HEAVY- AND LIGHT-HOLE EDGES UNDER (001) STRAIN: LIMITS AND SCALING

Take a direct-gap zinc-blende layer with linear deformation potentials, an s-like conduction edge and p-like valence states at k = 0. In-plane strain e is positive in tension. Zero stress along z gives e_zz = −2ce, with c = C12/C11. Let a be the gap change per unit volume strain, b < 0 the shear potential and D > 0 the spin-orbit splitting:

H = 2a(1 − c)e,  Q = −b(e − e_zz) = −b(1 + 2c)e.

**Predict: how many ratios control the light hole once H is removed?**
One: q = Q/D, since Q and D are the remaining energies.

Shear shifts X and Y by −Q and Z by 2Q. Measure valence energy from the unstrained, hydrostatically shifted top. The heavy hole, (X+iY)↑, lies at −Q. Z↑ and (X+iY)↓ mix; with phases making their coupling positive, their matrix divided by D is

[ 2q − 1/3    √2/3 ]
[ √2/3    −q − 2/3 ]

Its upper eigenvalue is f = (q − 1 + s)/2, s = √(1 + 2q + 9q²). Hence

E_hh = Eg + H + Q,  E_lh = Eg + H − Df.

**Predict: does reversing a large strain merely reverse the splitting?**
Expand the root for each sign:

|q| ≪ 1:  f = q + 2q² + …
q ≫ 1:  f = 2q − 1/3 + 2/(27q) + …
q ≪ −1:  f = |q| − 2/3 + 2/(27|q|) + …

So S = E_lh − E_hh = −D(f + q) starts as −2Q − 2Q²/D. In strong tension it tends to −3Q + D/3; in strong compression it saturates at 2D/3. Raising |e| or |b|, or lowering D, moves the layer towards large |q|.

Matching the linear law to either strong-strain law gives |q| = 1/3, so the crossover strain is D/[3|b|(1 + 2c)].

The splitting |S|/D is plotted against |q| for both signs of strain, together with its weak- and strong-strain laws. The three limiting lines meet at |q| = 1/3, while the full curves separate smoothly: tension keeps widening the splitting, whereas compression bends it towards the ceiling of 2/3.

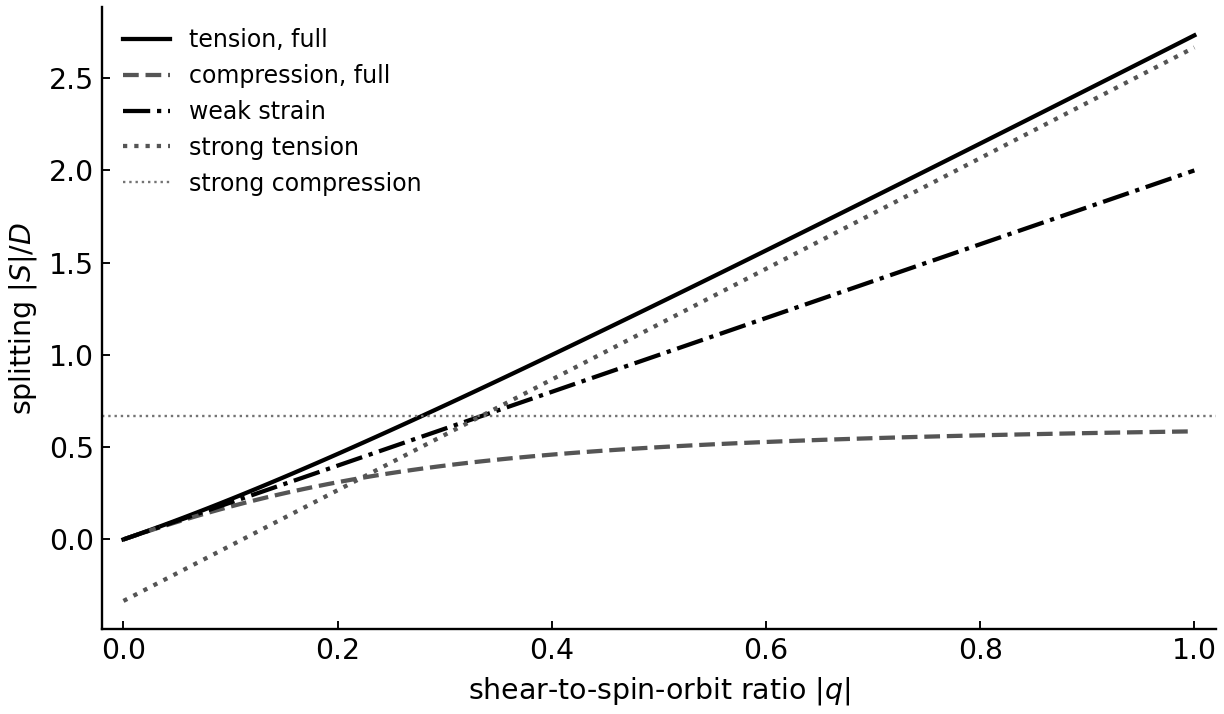

**Predict: what happens to the polarisation?**
The light hole's Z weight is w = 1/2 + (1 + 9q)/(6s). Squared matrix elements give hh:lh = 1:(1 − w) in plane and 0:2w along z, in common units. Multiplying by 3:

|q| ≪ 1:  3:(1 − 4q) in plane, 0:(4 + 8q) along z
q ≫ 1:  w = 1 − 2/(81q²), light hole Z-like
q ≪ −1:  w = 2/(81q²), in-plane strengths equalise

**Predict: when do a and c matter?**
They set η = H/Q = −2a(1 − c)/[b(1 + 2c)]. The heavy-hole shift is Q(1 + η) for small |η| and H(1 + 1/η) for large |η|, with the crossover at |η| = 1. Near c = 0, η ≈ −(2a/b)(1 − 3c); near c = 1, η ≈ −(2a/3b)(1 − c). For a < 0, the shift cancels at η = −1.

**Numbers for a model layer**
Assumed parameters: Eg = 1.9 eV, D = 0.10 eV, a = −7 eV, b = −1.8 eV, c = 0.5. The crossover strain is 0.926 %. For strains of ±1 %, |q| = 0.360, beyond crossover:

Tension: E_hh = 1.866 eV, E_lh = 1.777 eV, S = −88.9 meV, in-plane hh:lh = 11.9:1.
Compression: E_hh = 1.934 eV, E_lh = 1.978 eV, S = 43.9 meV, in-plane hh:lh = 1.23:1.

**Last prediction: which term steers the heavy-hole edge?**
Here η = −1.94, so H outweighs Q: tension lowers E_hh and compression raises it. The compressive splitting stays below its model ceiling, 2D/3 = 66.7 meV.